Dear colleague,

Deformation faults on the close-packed planes of an fcc film push the 111 line to higher angle and the 200 line to lower angle. For a small fault probability $p$ the separation of the two lines changes by

$$
\Delta\left(2\theta_{200}-2\theta_{111}\right)=-\frac{45\sqrt3}{\pi^2}\,p\left[\tan\theta_{200}+\tfrac12\tan\theta_{111}\right]\quad\text{(degrees)}.
$$

The change is counted from the separation of an unfaulted film with the same cubic parameter $a$, measured at the same wavelength $\lambda$. The derivation follows, from the premises to a film of your kind.

## Premises and conventions

1. Scattering is kinematic. The scattering vector $\mathbf Q$ has magnitude $Q=4\pi\sin\theta/\lambda$, and reciprocal lattice vectors include the factor $2\pi$, so $\mathbf G=(2\pi/a)(h,k,l)$. I write $M=h^2+k^2+l^2$.
2. A coherent domain is a long stack of identical {111} layers with spacing $d=a/\sqrt3$. The layers are wide enough to fix the in-plane part of $\mathbf Q$ at a reciprocal vector of the layer. A fault changes neither the layers nor their spacing.
3. Each domain is faulted on one of the four {111} families. At every step from one layer to the next, a deformation fault occurs with probability $p$, independently of the other steps.
4. For each line, the four families are equally represented among the domains that contribute to it.
5. All other broadening is described by one even function $g$, common to the families. Its width is large compared with the fault broadening, yet so small compared with the spacing of nodes along a rod that the map from rod coordinate to angle is linear over a line. Slowly varying intensity factors are constant over a line.

Premise 4 holds in a randomly oriented film if the choice of the faulted family does not depend on the orientation of the grain in the film, because cubic symmetry then carries the four families into one another. It can also hold in a textured film, provided that the faults favour no family within the grains that diffract.

## Step 1: the phase of a faulted step

Let $\hat{\mathbf n}$ be the unit normal of the faulted family, with integer components $(n_1,n_2,n_3)/\sqrt3$ and each $n_i=\pm1$. Define the integer

$$
L=hn_1+kn_2+ln_3,\qquad\text{so that}\qquad \mathbf G\cdot\hat{\mathbf n}=\frac{2\pi L}{\sqrt3\,a}=\frac{2\pi L}{3d}.
$$

In the perfect crystal, neighbouring layers are related by a lattice vector

$$
\mathbf t=d\,\hat{\mathbf n}+\mathbf s ,
$$

where $\mathbf s$ lies in the layer. For $\hat{\mathbf n}=(1,1,1)/\sqrt3$ one may take $\mathbf t=\frac a2(0,1,1)$ and $\mathbf s=\frac a6(-2,1,1)$. A deformation fault replaces the sideways step $\mathbf s$ by $-\mathbf s$. After the fault, the stacking continues with $+\mathbf s$. In letters, ABCABC becomes, for example, ABCBCA. The faulted step is therefore

$$
\mathbf t'=d\,\hat{\mathbf n}-\mathbf s=2d\,\hat{\mathbf n}-\mathbf t .
$$

Since $\mathbf t$ is a lattice vector, $e^{i\mathbf G\cdot\mathbf t}=1$. Hence

$$
e^{i\mathbf G\cdot\mathbf t'}=e^{2id\,\mathbf G\cdot\hat{\mathbf n}}=e^{4\pi iL/3}=e^{-2\pi iL/3},
$$

where the last equality uses $e^{2\pi iL}=1$. A fault thus leaves the phase unchanged when $L$ is a multiple of 3, and turns it by a third of a circle otherwise.

## Step 2: intensity along the rod

By premise 2 the intensity lies on rods parallel to $\hat{\mathbf n}$. Near a node I write

$$
\mathbf Q=\mathbf G+\kappa\,\hat{\mathbf n},\qquad u=\kappa d .
$$

Both kinds of step have the component $d$ along $\hat{\mathbf n}$, so both acquire the additional phase $u$. The mean phase factor of one step is

$$
z=c\,e^{iu},\qquad c=1-p+p\,e^{-2\pi iL/3}.
$$

The steps are independent, so the mean phase factor between layers $m$ steps apart is $z^m$. For $N$ layers, the mean squared sum of the layer phases is

$$
N+2\,\mathrm{Re}\sum_{m=1}^{N-1}(N-m)\,z^m .
$$

Take first $L$ not divisible by 3. Let $\sigma=+1$ when $L$ leaves the remainder 1 on division by 3, and $\sigma=-1$ when it leaves the remainder 2. Then

$$
c=1-\tfrac32p-i\sigma\tfrac{\sqrt3}{2}p,\qquad |c|^2=1-3p+3p^2,
$$

which is below 1 for $0<p<1$. Division by $N$ and the limit $N\to\infty$ give a geometric series:

$$
I(u)=1+2\,\mathrm{Re}\,\frac{z}{1-z}=\frac{1-|c|^2}{|1-c\,e^{iu}|^2}.
$$

The numerator does not depend on $u$. The denominator is smallest where $c\,e^{iu}$ is real and positive, that is, at $u^*=-\arg c$. For small $p$,

$$
u^*=\sigma\arctan\frac{\sqrt3\,p}{2-3p}=\sigma\frac{\sqrt3}{2}\,p+O(p^2).
$$

With $r=|c|$ and $v=u-u^*$, the intensity reads

$$
I=\frac{1-r^2}{(1-r)^2+4r\sin^2(v/2)} .
$$

Since $1-r=\frac32p+O(p^2)$, its leading form for small $p$ and small $v$ is a Lorentzian,

$$
I\simeq\frac{2\eta}{\eta^2+v^2},\qquad \eta=\tfrac32p .
$$

Its area is $2\pi$, whatever the value of $p$: faults spread and move the intensity of a node without changing the integral at this order.

The maximum lies at positive $u$ for $\sigma=+1$ and at negative $u$ for $\sigma=-1$, and doubling $p$ moves it further from the unfaulted node while making it lower and broader. The curves show the full $I(u)$, before the small-$p$ approximation, for assumed fault probabilities $p=$ 0.005 and twice that value.

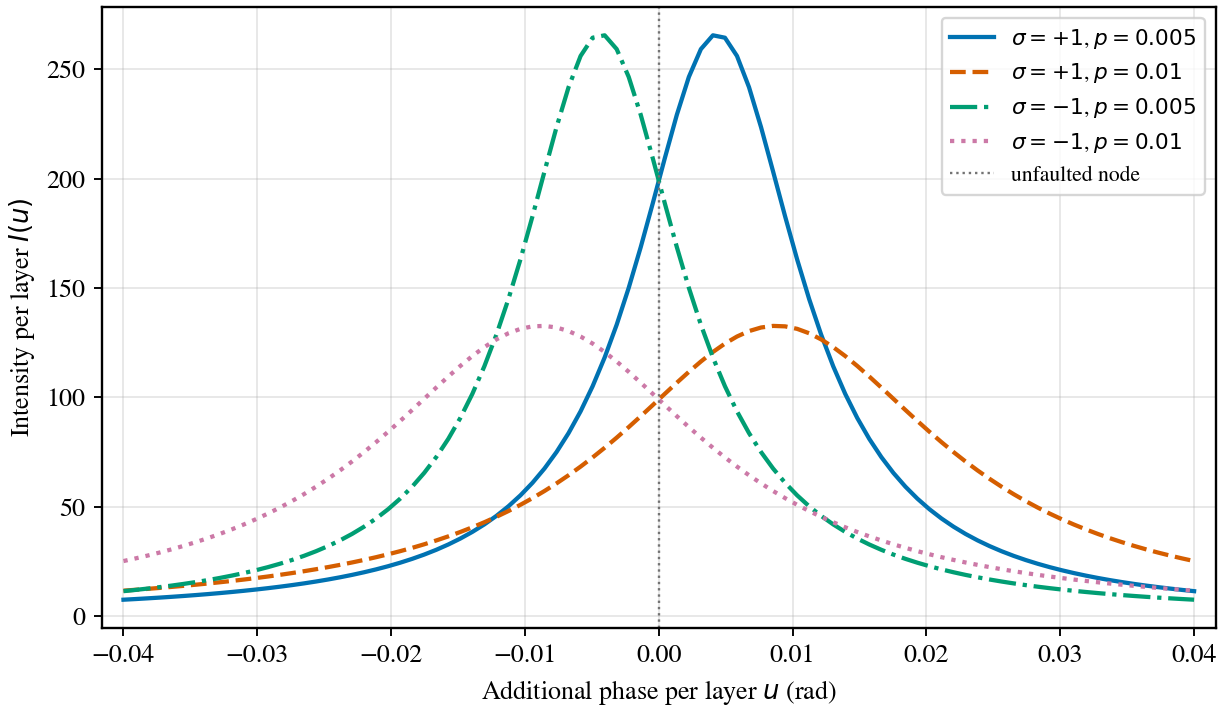

If $L$ is a multiple of 3, then $c=1$. The node stays sharp and stays at $u=0$. I set $\sigma=0$ for this case.

## Step 3: from the rod to the diffraction angle

The length of the scattering vector follows from

$$
Q^2=G^2+2\kappa\,\mathbf G\cdot\hat{\mathbf n}+\kappa^2 .
$$

To first order in $\kappa$, with $G^2=4\pi^2M/a^2=4\pi^2M/(3d^2)$,

$$
\frac{\Delta Q}{Q}=\frac{\kappa\,\mathbf G\cdot\hat{\mathbf n}}{G^2}
=\frac ud\cdot\frac{2\pi L}{3d}\cdot\frac{3d^2}{4\pi^2M}=\frac{L}{2\pi M}\,u .
$$

Differentiation of $Q=4\pi\sin\theta/\lambda$ gives $\Delta Q/Q=\cot\theta\,\Delta\theta$. The change of $2\theta$, in radians, is therefore

$$
x=2\tan\theta\,\frac{\Delta Q}{Q}=\frac{L\tan\theta}{\pi M}\,u .
$$

Insertion of $u^*$ gives the shift $x_L$ of one family's contribution. Scaling of $\eta$ gives its half-width at half maximum $w_L$:

$$
x_L=\frac{\sqrt3\,p\tan\theta}{2\pi M}\,\sigma L,\qquad w_L=\sqrt3\,|x_L| .
$$

Reversal of $\hat{\mathbf n}$ changes the signs of both $L$ and $\sigma$. The product $\sigma L$ is unaffected, so the choice of normal does not matter.

## Step 4: the maximum of the composite line

A 111 line contains shifted and unshifted contributions, so we need the position of the maximum of their sum. Let $x$ be measured from the unfaulted line, and write the common broadening as

$$
g(x)=\frac1\pi\int_0^\infty \hat g(t)\cos(tx)\,dt .
$$

I take $\int_0^\infty t^2\hat g\,dt>0$, which means that $g$ has a maximum with nonzero curvature at $x=0$, and I take $\int_0^\infty t^3|\hat g|\,dt$ to be finite.

A normalised Lorentzian of half-width $w_j$ centred at $x_j$ multiplies the Fourier amplitude by $e^{-w_jt}$ and shifts the cosine. With equal weights for the four families $j$, the line is

$$
P(x)=\frac1{4\pi}\sum_{j=1}^4\int_0^\infty\hat g(t)\,e^{-w_jt}\cos[t(x-x_j)]\,dt .
$$

Its maximum satisfies

$$
\sum_{j=1}^4\int_0^\infty t\,\hat g(t)\,e^{-w_jt}\sin[t(x-x_j)]\,dt=0 .
$$

As $p\to0$ at fixed $g$, the quantities $x$, $x_j$ and $w_j$ are all of order $p$. To first order the sine is its argument and the exponential is 1:

$$
\Big[\sum_{j=1}^4(x-x_j)\Big]\int_0^\infty t^2\hat g(t)\,dt=0
\quad\Longrightarrow\quad x=\frac14\sum_{j=1}^4x_j .
$$

The maximum of the line moves by the mean of the four family shifts. The fault widths drop out at this order.

## Step 5: counting the four families

For each line I take one reciprocal vector. Equivalent vectors give the same set of $|L|$, by cubic symmetry.

| Fault normal | $L$ for 111 | $\sigma L$ for 111 | $L$ for 200 | $\sigma L$ for 200 |
|---|---:|---:|---:|---:|
| $(1,1,1)$ | 3 | 0 | 2 | −2 |
| $(-1,1,1)$ | 1 | 1 | −2 | −2 |
| $(1,-1,1)$ | 1 | 1 | 2 | −2 |
| $(1,1,-1)$ | 1 | 1 | 2 | −2 |

In the second row, $L=-2$ leaves the remainder 1, so $\sigma=+1$ and $\sigma L=-2$, as in the other rows.

The mean of $\sigma L$ is $3/4$ for 111, where $M=3$, and $-2$ for 200, where $M=4$. The mean of $\sigma L/M$ is therefore $1/4$ and $-1/2$ respectively. With the factor $180/\pi$ for degrees, the two lines move by

$$
\Delta(2\theta_{111})=\frac{180}{\pi}\cdot\frac{\sqrt3\,p\tan\theta_{111}}{2\pi}\cdot\frac14=+\frac{45\sqrt3}{2\pi^2}\,p\tan\theta_{111},
$$

$$
\Delta(2\theta_{200})=\frac{180}{\pi}\cdot\frac{\sqrt3\,p\tan\theta_{200}}{2\pi}\cdot\left(-\frac12\right)=-\frac{45\sqrt3}{\pi^2}\,p\tan\theta_{200}.
$$

Subtraction of the first from the second gives the formula at the head of this letter. Both tangents are positive for $0<\theta<\pi/2$, and the unfaulted 200 line lies above the 111 line, so the lines move towards each other.

If $\delta$ is the measured change of the separation in degrees, the fault probability follows as

$$
p=-\frac{\pi^2\,\delta}{45\sqrt3\left[\tan\theta_{200}+\frac12\tan\theta_{111}\right]} .
$$

The count also shows where texture enters. Suppose that, among the domains contributing to 111, a fraction $f$ has its faults on the planes that produce the reflection. The mean of $\sigma L$ is then $1-f$, and

$$
\Delta(2\theta_{111})=\frac{30\sqrt3}{\pi^2}(1-f)\,p\tan\theta_{111}.
$$

Equal representation means $f=1/4$ and restores the result above. If all these faults lie parallel to the reflecting planes, $f=1$ and the 111 line does not move. The 200 shift keeps its value for any distribution over the families, since all four have $\sigma L=-2$.

## A nickel film with a small fault probability

Nickel is face-centred cubic (compiled values, Changle Li 2021), so the layer geometry above applies. For the numbers I use a model fcc film with an assumed cubic parameter of 0.35 nm, an assumed fault probability $p=$ 0.005 and an assumed Gaussian $g$ of standard deviation 0.3° in $2\theta$. The given wavelength is 0.154 nm. The results belong to this model film.

Bragg's law gives $\sin\theta_{111}=\sqrt3\,\lambda/(2a)$ and $\sin\theta_{200}=\lambda/a$. The formulas of step 5 then give:

| Line | Unfaulted $2\theta$ (degrees) | $\tan\theta$ | Shift of $2\theta$ (degrees) |
|---|---:|---:|---:|
| 111 | 44.80 | 0.412 | 0.00814 |
| 200 | 52.21 | 0.490 | −0.0193 |

The unfaulted separation is 7.410°, and the faults change it by

$$
\Delta(2\theta_{200}-2\theta_{111})=
$$

−0.0275°.

The premises on widths can be checked for this film. The fault half-width is 0.0188° for the three shifted 111 contributions and 0.0335° for 200. Both are below one fifth of the standard deviation of $g$. That standard deviation corresponds to 0.120 in $u$ for the shifted 111 contributions, against a node spacing of $2\pi$.

The maximum condition of step 4 can also be treated with the fault widths retained. For 200 all four contributions coincide, so the maximum stays at the tabulated shift. For 111, one Newton step from the tabulated shift, with the integrals evaluated numerically, puts the maximum at 0.00793°. The change of separation is then −0.0273°, which differs from the first-order value by 0.75%.